Appendix A. Common and differential thermal resistances of two identical chiplets

A.1 Premises and conventions

Two chiplets, labelled 1 and 2, dissipate the powers P₁ and P₂ in a shared package. Every temperature is expressed as a rise above a single, fixed ambient temperature. The derivation rests on four premises.

(i) The state is steady, and each chiplet is isothermal, with rise θ₁ or θ₂. All its heat enters the package through its contact surface, S₁ or S₂.

(ii) The package occupies a bounded, connected region Ω without heat sources. Its temperature rise u obeys Fourier's law with a scalar conductivity k > 0, which may depend on position but not on temperature. Bond layers count as parts of Ω. Temperature and normal heat flux are continuous across internal boundaries.

(iii) On the remaining surface S_a of the package, the outward heat flux is hu. The coefficient h ≥ 0 is independent of temperature and is positive on a part of S_a of nonzero area.

(iv) Reflection in a plane exchanges the two chiplets and leaves Ω, k and h unchanged.

The thermal resistances R_ij are defined by

θ₁ = R₁₁P₁ + R₁₂P₂,  θ₂ = R₂₁P₁ + R₂₂P₂.  (A1)

Thus the self resistance R₁₁ is the rise of chiplet 1 per unit of its own power while chiplet 2 is unpowered and free to warm up. The mutual resistance R₁₂ is the rise of chiplet 1 per unit power in chiplet 2 while chiplet 1 is unpowered.

A.2 Reduction of the package to two conductances

Let n be the unit normal pointing out of Ω. Premises (i) to (iii) give

∇·(k∇u) = 0 in Ω,  u = θ_i on S_i,  k ∂u/∂n = −hu on S_a.  (A2)

Let φ₁ be the solution with boundary value 1 on S₁ and 0 on S₂, and let φ₂ be the solution with these values exchanged. Because the problem is linear, u = θ₁φ₁ + θ₂φ₂. The heat entering Ω per unit area is k ∂u/∂n, and its integral over S_i equals P_i. Hence

P_i = K_i1 θ₁ + K_i2 θ₂,  with  K_ij = ∫_(S_i) k (∂φ_j/∂n) dS.  (A3)

Now apply the divergence theorem to the vector field φ_i k∇φ_j. By (A2) its divergence is k∇φ_i·∇φ_j. Its outward flux through the two contacts is K_ij, since φ_i is 1 on S_i and 0 on the other contact. Its outward flux through S_a is the integral of −hφ_iφ_j. Rearranging gives

K_ij = ∫_Ω k ∇φ_i·∇φ_j dV + ∫_(S_a) h φ_i φ_j dS.  (A4)

This expression is symmetric in i and j, so K₁₂ = K₂₁. The reflection of premise (iv) exchanges φ₁ and φ₂, so K₁₁ = K₂₂. Two independent coefficients remain, and we choose them as

G₀ = K₁₁ + K₁₂,  G_c = −K₁₂.

Equation (A3) then reads

P₁ = G₀θ₁ + G_c(θ₁ − θ₂),
P₂ = G₀θ₂ + G_c(θ₂ − θ₁).  (A5)

These are the heat balances of a network in which each chiplet has a conductance G₀ to ambient and a conductance G_c joins the two.

The signs of both conductances follow from the premises. With ψ = φ₁ + φ₂, the sum of (A4) over i and j is

2G₀ = ∫_Ω k |∇ψ|² dV + ∫_(S_a) h ψ² dS.

Neither term is negative. If the first vanishes, ψ is constant and equal to its contact value 1, and the second is then positive by premise (iii). Therefore G₀ > 0. Next, the maximum principle for problem (A2) gives φ₂ ≥ 0 throughout Ω. Since φ₂ vanishes on S₁, its outward derivative there cannot be positive. By (A3), K₁₂ ≤ 0, and therefore G_c ≥ 0.

A.3 Common and differential modes

Define the common (+) and differential (−) parts of the powers and of the rises by

P₊ = (P₁ + P₂)/2,  P₋ = (P₁ − P₂)/2,
θ₊ = (θ₁ + θ₂)/2,  θ₋ = (θ₁ − θ₂)/2.  (A6)

In half the sum of the two equations (A5), the coupling terms cancel. In half their difference, they combine to G_c(θ₁ − θ₂) = 2G_cθ₋. The equations therefore separate:

P₊ = G₀θ₊,  P₋ = (G₀ + 2G_c)θ₋.

Both coefficients are positive by Section A.2, so we may divide by them. This gives θ₊ = R₊P₊ and θ₋ = R₋P₋, with the common and differential resistances

R₊ = 1/G₀,  R₋ = 1/(G₀ + 2G_c).  (A7)

Both resistances refer to the power and the rise of one chiplet. For equal powers P, each chiplet rises by R₊P, so the rise per unit of total power is R₊/2. The field u is then proportional to φ₁ + φ₂, which is even under the reflection, and no heat crosses the mirror plane.

Dissipated powers cannot be negative, so a pure differential mode is realised as a change about an operating point. By linearity, the opposite changes δP₁ = δP and δP₂ = −δP produce

δθ₁ = R₋δP,  δθ₂ = −R₋δP,

and θ₁ − θ₂ changes by 2R₋δP. The change of the field is proportional to φ₁ − φ₂, which is odd under the reflection and vanishes on the mirror plane. In the network, the midpoint of the coupling branch likewise keeps its temperature. Each chiplet reaches that midpoint through half the resistance 1/G_c, that is, through a conductance 2G_c acting in parallel with G₀. This accounts for the factor 2 in (A7).

A.4 Self and mutual resistances

Inverting (A6) gives θ₁ = θ₊ + θ₋ and θ₂ = θ₊ − θ₋. Substitution of the mode solutions yields

θ₁ = R₊(P₁ + P₂)/2 + R₋(P₁ − P₂)/2,
θ₂ = R₊(P₁ + P₂)/2 − R₋(P₁ − P₂)/2.  (A8)

Collecting the coefficients of P₁ and P₂ and comparing with (A1), we obtain

R₁₁ = R₂₂ = (R₊ + R₋)/2 = (G₀ + G_c)/[G₀(G₀ + 2G_c)],
R₁₂ = R₂₁ = (R₊ − R₋)/2 = G_c/[G₀(G₀ + 2G_c)].  (A9)

The self resistance is half the sum of the two mode resistances, and the mutual resistance is half their difference. Equations (A7) and (A9) hold for any package that satisfies premises (i) to (iv). Three consequences follow.

First, R₁₂/R₁₁ = G_c/(G₀ + G_c), so 0 ≤ R₁₂ < R₁₁. For G_c = 0 the chiplets are independent, with R₁₁ = 1/G₀ and R₁₂ = 0. As G_c grows at fixed G₀, the resistance R₋ falls towards zero while R₊ stays constant. Hence R₁₁ falls, R₁₂ rises, and both tend to 1/(2G₀).

Second, the relations can be inverted. Since R₊ = R₁₁ + R₁₂ and R₋ = R₁₁ − R₁₂, equation (A7) gives

G₀ = 1/R₊ = 1/(R₁₁ + R₁₂),
G_c = (1/R₋ − 1/R₊)/2 = R₁₂/(R₁₁² − R₁₂²).  (A10)

The two rises in a single steady state, with a known power in one chiplet and none in the other, thus determine both conductances.

Third, by (A8) the hotter chiplet has the rise

θ_max = R₊P₊ + R₋|P₋|.  (A11)

At fixed total power this is least for equal sharing. Raising G_c at fixed G₀ reduces the term due to unequal sharing and leaves the term R₊P₊ unchanged.

A.5 Mode resistances of a substrate strip

To obtain R₊ and R₋ from dimensions, we adopt the following model. The substrate is a strip of thickness t, width w and uniform conductivity k, and its temperature is taken as uniform over each cross-section. Its underside is cooled with a uniform coefficient h, and its other free faces are insulated. Each chiplet sits on a pad of length a that spans the full width, and the substrate section under each pad is taken as isothermal. A resistance R_d joins each chiplet to its pad. A gap of length d separates the pads, and the strip extends a length b beyond each of them. The model is linear and mirror-symmetric, so its two modes separate as in Section A.3, and each can be solved on half the strip.

Outside the pads, the heat balance of a slice at position x along the strip is ktw u″ = hwu, where primes denote derivatives with respect to x. Thus

u″ = m²u,  m = √[h/(kt)].  (A12)

Consider a section of length ℓ that starts at x = 0 on a pad with rise u_p. If its far end is insulated, the solution is

u = u_p cosh[m(ℓ − x)]/cosh(mℓ).

If its far end is held at zero rise, the solution is

u = u_p sinh[m(ℓ − x)]/sinh(mℓ).

The heat drawn from the pad is −ktw u′(0). With Y = ktwm, it equals Yu_p tanh(mℓ) in the first case and Yu_p coth(mℓ) in the second.

Each pad loses heat along three parallel paths: through the underside beneath it, into the outer section of length b with its insulated end, and into the half gap of length d/2. The half gap ends on the mirror plane, which carries no heat in the common mode and has zero rise in the differential mode. The pad conductances in the two modes are therefore

g₊ = haw + Y tanh(mb) + Y tanh(md/2),
g₋ = haw + Y tanh(mb) + Y coth(md/2).  (A13)

The whole power of a chiplet passes through R_d, which adds in series in both modes:

R₊ = R_d + 1/g₊,  R₋ = R_d + 1/g₋.  (A14)

The identity coth z − tanh z = 2/sinh(2z) gives g₋ − g₊ = 2Y/sinh(md). Equation (A9) then becomes

R₁₁ = R_d + (1/g₊ + 1/g₋)/2,  R₁₂ = Y/[g₊g₋ sinh(md)].  (A15)

The resistance R_d thus enters the self resistance in full and cancels from the mutual resistance.

A.6 Numerical illustration

Let the strip represent an aluminium nitride substrate carrying two SiC transistors. All of the following are assumed parameters, so the results belong to the model and not to the materials: k = 170 W/(m K), t = 0.6 mm, w = 5 mm, a = 5 mm, d = 2 mm, b = 3 mm, h = 10000 W/(m² K), and R_d = 0.3 K/W for each transistor die together with its bond.

Equation (A12) gives a decay length 1/m = 3.19 mm, and Y = 0.160 W/K. The underside of a pad contributes 0.250 W/K to (A13), and the outer section contributes 0.117 W/K. The half gap adds 0.0484 W/K in the common mode and 0.527 W/K in the differential mode. The totals are g₊ = 0.416 W/K and g₋ = 0.894 W/K. Equations (A14), (A9) and (A10) then give

R₊ = 2.705 K/W,  R₋ = 1.419 K/W,
R₁₁ = 2.062 K/W,  R₁₂ = 0.643 K/W,
G₀ = 0.370 W/K,  G_c = 0.168 W/K.

Let the transistors dissipate P₁ = 30 W and P₂ = 10 W, so that P₊ = 20 W and P₋ = 10 W. Equal sharing of the same total would raise both by θ₊ = 54.1 K. The imbalance adds θ₋ = 14.2 K to the first transistor and removes the same amount from the second, giving

θ₁ = 68.3 K,  θ₂ = 39.9 K.

In terms of (A1), the rise of the hotter transistor consists of R₁₁P₁ = 61.9 K from its own dissipation and R₁₂P₂ = 6.4 K from that of its neighbour.

Equations (A13) and (A14) distinguish the two modes only through the half gap, so the figure shows R₊ and R₋, together with R₁₁ and R₁₂ from (A9), against the gap length d, with all other parameters as above and the example's d = 2 mm marked. As the gap closes, R₋ falls to R_d = 0.3 K/W while R₊ rises, and the mutual resistance is at its largest. For gaps much longer than the decay length 1/m = 3.19 mm, both mode resistances and R₁₁ approach 2.20 K/W and R₁₂ tends to zero, so the transistors become thermally independent.

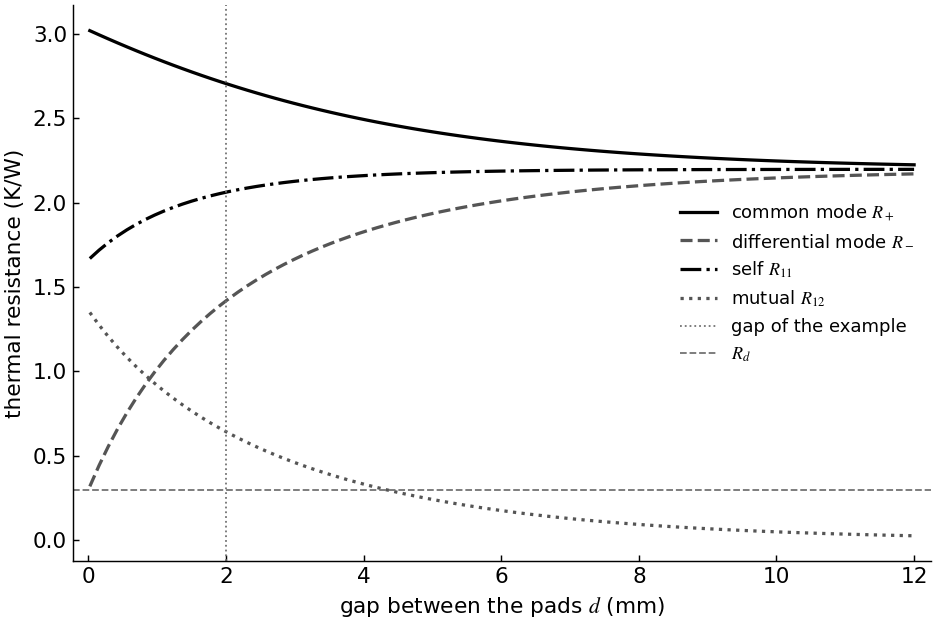

